# The Bain strain and its cone of unextended lines

**Student:** You want me to turn an fcc crystal into a body-centred tetragonal one by stretching it. Those are different lattices. How can a stretch connect them?

**Lecturer:** Look for a body-centred cell inside the fcc lattice. Let $a_0$ be the fcc lattice parameter, and $a$ and $c$ those of the bct product. In the parent, take the edges
$$\tfrac{a_0}{2}[1\bar10],\qquad \tfrac{a_0}{2}[110],\qquad a_0[001].$$
They are mutually perpendicular, with lengths $a_0/\sqrt2$, $a_0/\sqrt2$ and $a_0$. Half their sum is $\tfrac{a_0}{2}[101]$, an fcc site, so the cell is body-centred. The Bain correspondence says that these edges become the product edges $a$, $a$ and $c$.

**Student:** Give me a crystal to test this on.

**Lecturer:** A model alloy of iron with 30 atomic percent nickel. Its lattice parameters are assumed: $a_0$ = 0.359 nm, $a$ = 0.287 nm and $c$ = 0.287 nm. With $c=a$ the product is bcc, a special case of bct. I count sites without regard to species, so the composition doesn't enter the geometry.

The claim has four parts:

1. The principal stretches are $\eta_1=\eta_2=\sqrt2\,a/a_0$ and $\eta_3=c/a_0$.
2. The volume ratio, product to parent, is $\eta_1^2\eta_3$.
3. If $\eta_1>1>\eta_3$, the unextended lines form a cone about $c$, with half-angle $\varphi$ in the parent given by
$$\tan^2\varphi=\frac{1-\eta_3^2}{\eta_1^2-1}.$$
4. Under the same condition, a suitable rotation makes the strain an invariant-line strain, but no rotation makes it an invariant-plane strain.

A stretch is new length divided by old length. An invariant line or plane is one whose every vector is left unchanged, in length and in direction.

## First derivation: a deformation matrix

**Student:** Start with the stretches.

**Lecturer:** Lay the product edges parallel to the parent edges they came from. The linear map $B$ from parent to product then multiplies the three edges by
$$\frac{a}{a_0/\sqrt2}=\frac{\sqrt2\,a}{a_0},\qquad \frac{\sqrt2\,a}{a_0},\qquad \frac{c}{a_0}.$$
In orthonormal axes along the edges, $B=\mathrm{diag}(\eta_1,\eta_1,\eta_3)$. It is symmetric with positive entries, so it is a pure stretch and its entries are the principal stretches. The volume ratio is $\det B=\eta_1^2\eta_3$.

For the model, $\eta_1$ = 1.131, $\eta_3$ = 0.7994 and the volume ratio is 1.022. The crystal contracts along $c$, expands across it, and gains volume.

**Student:** If it gains volume, why should any line keep its length?

**Lecturer:** Volume is the product of three stretches, and one of them is below 1. Take a unit vector at angle $\varphi$ from $c$. The stretches across $c$ are equal, so I can turn the first axis towards the vector without changing $B$:
$$x=(\sin\varphi,\,0,\,\cos\varphi),\qquad \lvert Bx\rvert^2=\eta_1^2\sin^2\varphi+\eta_3^2\cos^2\varphi .$$
This equals $\eta_3^2+(\eta_1^2-\eta_3^2)\sin^2\varphi$. It rises steadily from $\eta_3^2<1$ on the axis to $\eta_1^2>1$ across it, so it passes through 1 once. Set it equal to $1=\sin^2\varphi+\cos^2\varphi$:
$$(\eta_1^2-1)\sin^2\varphi=(1-\eta_3^2)\cos^2\varphi .$$
Division by $(\eta_1^2-1)\cos^2\varphi$ gives the cone formula. The azimuth about $c$ never entered, so the solutions form a full cone.

The angle $\varphi$ from $c$ runs along the horizontal axis of the plot, and the curve is the stretch $\lvert Bx\rvert$ for the model, with $\eta_1$ = 1.131 and $\eta_3$ = 0.7994 held fixed. It climbs from $\eta_3$ on the axis to $\eta_1$ across it and passes through 1 only once, at the half-angle of the cone. Lines closer to $c$ shrink, and lines farther from it grow.

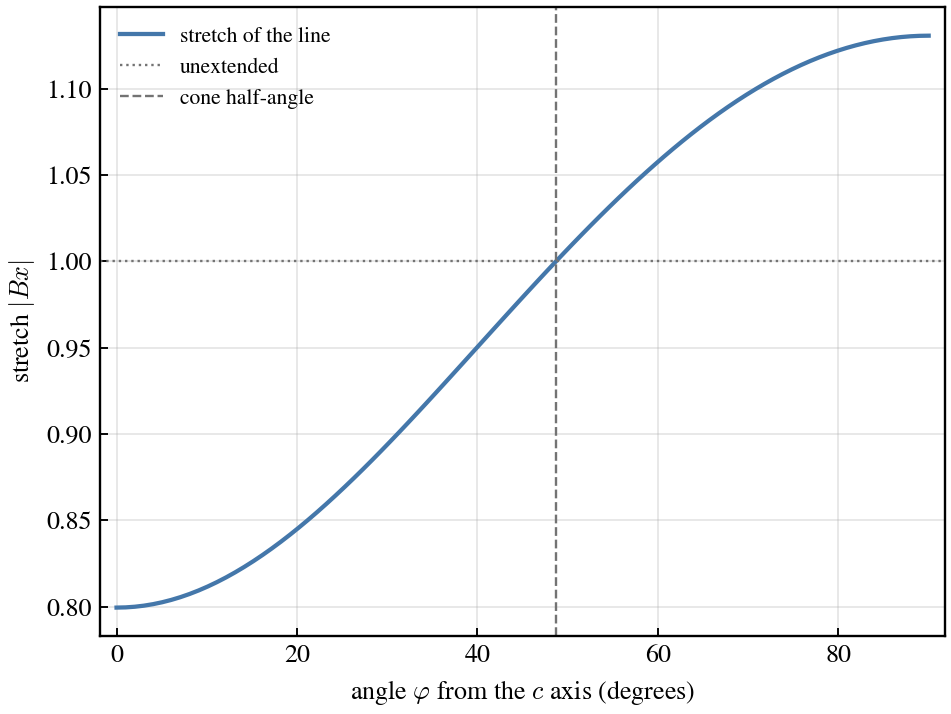

**Student:** I'd rather check a direction I can name.

**Lecturer:** Check two. The neighbour vector $\tfrac{a_0}{2}[101]$ has $\tan^2\varphi=1$. Its length goes from $a_0/\sqrt2$ = 0.2539 nm to $\tfrac12\sqrt{2a^2+c^2}$ = 0.2485 nm, so it shrinks. The vector $a_0[111]$ has $\tan^2\varphi=2$. Its length goes from $\sqrt3\,a_0$ = 0.6218 nm to $\sqrt{4a^2+c^2}$ = 0.6418 nm, so it grows. The cone must lie between them. The formula gives $\tan^2\varphi$ = 1.297, or $\varphi$ = 48.7 degrees.

**Student:** So those lines are invariant.

**Lecturer:** Unextended, but not yet invariant, because $B$ turns them. The image makes an angle $\varphi'$ with $c$, where
$$\tan\varphi'=\frac{\eta_1}{\eta_3}\tan\varphi .$$
In the model $\varphi'$ is 58.2 degrees, so the line has tipped away from $c$. Now rotate it back by $\theta=\varphi'-\varphi$ about the second axis:
$$R=\begin{pmatrix}\cos\theta&0&-\sin\theta\\0&1&0\\\sin\theta&0&\cos\theta\end{pmatrix},\qquad RBx=x .$$
The line is now invariant.

**Student:** How large is that rotation in terms of the stretches?

**Lecturer:** The cone condition gives
$$\sin^2\varphi=\frac{1-\eta_3^2}{\eta_1^2-\eta_3^2},\qquad \cos^2\varphi=\frac{\eta_1^2-1}{\eta_1^2-\eta_3^2}.$$
Both $x$ and $Bx$ are unit vectors, so
$$\cos\theta=x\cdot Bx=\eta_1\sin^2\varphi+\eta_3\cos^2\varphi=\frac{(\eta_1-\eta_3)(1+\eta_1\eta_3)}{\eta_1^2-\eta_3^2}=\frac{1+\eta_1\eta_3}{\eta_1+\eta_3}.$$
For the model $\theta$ is 9.45 degrees. A further turn about $x$ would also leave $x$ fixed, so this rotation is one choice among many.

**Student:** Then use that freedom. Fix one line, turn about it until a second line is fixed too, and you have an invariant plane.

**Lecturer:** Two fixed lines would indeed fix their whole plane. But a rotation preserves lengths, so if $RB$ fixes every vector of a plane, $B$ alone must preserve the length of every vector in it. Now take any plane through the origin. It meets the plane perpendicular to $c$ in at least a line, and $B$ stretches that line by $\eta_1\neq1$. No rotation can repair that.

**Student:** But your cone has two lines in many planes. Both keep their length.

**Lecturer:** They do, but the angle between them need not survive. If two independent vectors kept both their lengths and their mutual angle, every combination of them would keep its length, and we have just excluded that.

## Second derivation: distances between atoms

**Student:** You placed the product edges parallel to the parent edges. I suspect the answer was built in there.

**Lecturer:** Then drop the placement and use nothing but scalar products within each crystal. Choose three parent vectors
$$p_1=\tfrac{a_0}{2}[1\bar10],\qquad p_2=\tfrac{a_0}{2}[110],\qquad p_3=\tfrac{a_0}{2}[101].$$
They span a primitive cell. In the product, the first two become perpendicular edges of length $a$, and the third becomes half a body diagonal. The tables of scalar products are
$$G_A=\frac{a_0^2}{4}\begin{pmatrix}2&0&1\\0&2&1\\1&1&2\end{pmatrix},\qquad
G_M=\begin{pmatrix}a^2&0&a^2/2\\0&a^2&a^2/2\\a^2/2&a^2/2&(2a^2+c^2)/4\end{pmatrix},$$
with $A$ for the parent and $M$ for the product.

**Student:** Where is the volume in a table of scalar products?

**Lecturer:** Its determinant is the squared cell volume:
$$\det G_A=\left(\frac{a_0^3}{4}\right)^2,\qquad \det G_M=\left(\frac{a^2c}{2}\right)^2 .$$
Each primitive cell holds one atom, so the volume ratio per atom is $2a^2c/a_0^3$.

**Student:** And the stretches? These tables aren't diagonal.

**Lecturer:** Complete the squares. For a vector $x=up_1+vp_2+wp_3$ with real $u,v,w$, define
$$s^2=\frac{a_0^2}{2}\left[\left(u+\frac w2\right)^2+\left(v+\frac w2\right)^2\right],\qquad t=\frac{a_0w}{2}.$$
Multiplying out the two tables gives
$$\lvert x\rvert_A^2=s^2+t^2,\qquad \lvert x\rvert_M^2=\frac{2a^2}{a_0^2}\,s^2+\frac{c^2}{a_0^2}\,t^2 .$$

**Student:** You've named two letters. Why is $t$ the component along $c$?

**Lecturer:** The tetragonal axis is $2p_3-p_1-p_2=a_0[001]$. Its parent scalar product with $x$ is $a_0^2w/2$. Dividing by its length $a_0$ gives $t$, so $t$ is the projection on the axis and $s$ is the length of the perpendicular part. Vectors with $t=0$ are stretched by $\sqrt2\,a/a_0$, and vectors with $s=0$ by $c/a_0$. The two families are perpendicular in both crystals, so these are the principal stretches $\eta_1=\eta_2$ and $\eta_3$. The volume ratio found from the determinants is therefore $\eta_1^2\eta_3$.

Equal lengths in the two crystals require
$$(\eta_1^2-1)\,s^2=(1-\eta_3^2)\,t^2 .$$
Since $\tan^2\varphi=s^2/t^2$, this is the same cone.

**Student:** You have no orientation now, so you can't speak of an invariant line.

**Lecturer:** The missing orientation is the freedom I need. Take a vector on the cone. Its image in the product has the same length, so I can turn the product rigidly until image and original coincide. The map from the parent to the turned product is linear and fixes that vector, hence its whole line.

**Student:** Then exclude the plane without your perpendicular-line trick.

**Lecturer:** Let $D=G_M-G_A$, the table of changes in scalar products. Suppose a plane spanned by $x$ and $y$ were invariant. The changes in $x\cdot x$, $y\cdot y$ and $x\cdot y$ would all vanish. Add any third independent vector $z$. In the basis $x,y,z$ the table of changes has the form
$$\begin{pmatrix}0&0&p\\0&0&q\\p&q&r\end{pmatrix},$$
whose determinant is zero. A change of basis multiplies the determinant by a nonzero square, so $\det D$ would vanish too. Yet
$$\det D=\frac{a_0^6}{16}\,(\eta_1^2-1)^2(\eta_3^2-1),$$
which is nonzero when neither stretch equals 1. The invariant plane is excluded for every orientation of the product.

## What each route assumes

**Student:** Which assumptions do the two share?

**Lecturer:** Both take the Bain correspondence as a premise, and both take the strain to be homogeneous, so that every lattice vector follows one linear map. Both give the cone when $\eta_1>1>\eta_3$.

**Student:** And where do they differ?

**Lecturer:** The first route assumes a reference orientation with the cell edges parallel. This makes $B$ a pure stretch, and the rotation is added afterwards. Its exclusion of a plane needs $\eta_1\neq1$ and nothing about $\eta_3$. The second route assumes no relative orientation. It uses scalar products within each crystal and one atom per primitive cell. Its determinant argument needs both $\eta_1\neq1$ and $\eta_3\neq1$.

**Student:** Suppose $c=a_0$ while $\eta_1>1$. A stretch equals 1. Do I get my plane?

**Lecturer:** No. The cone closes onto the $c$ axis, because $\tan\varphi=0$. The determinant vanishes, so the determinant argument no longer decides, but the first route still finds a stretched line in every plane.

**Student:** And if $\eta_1=1$ with $\eta_3\neq1$?

**Lecturer:** Then $B$ leaves every vector perpendicular to $c$ unchanged, and that plane is invariant. The model has $\eta_1$ = 1.131, so its Bain strain can be given an invariant line by rotation, but no invariant plane.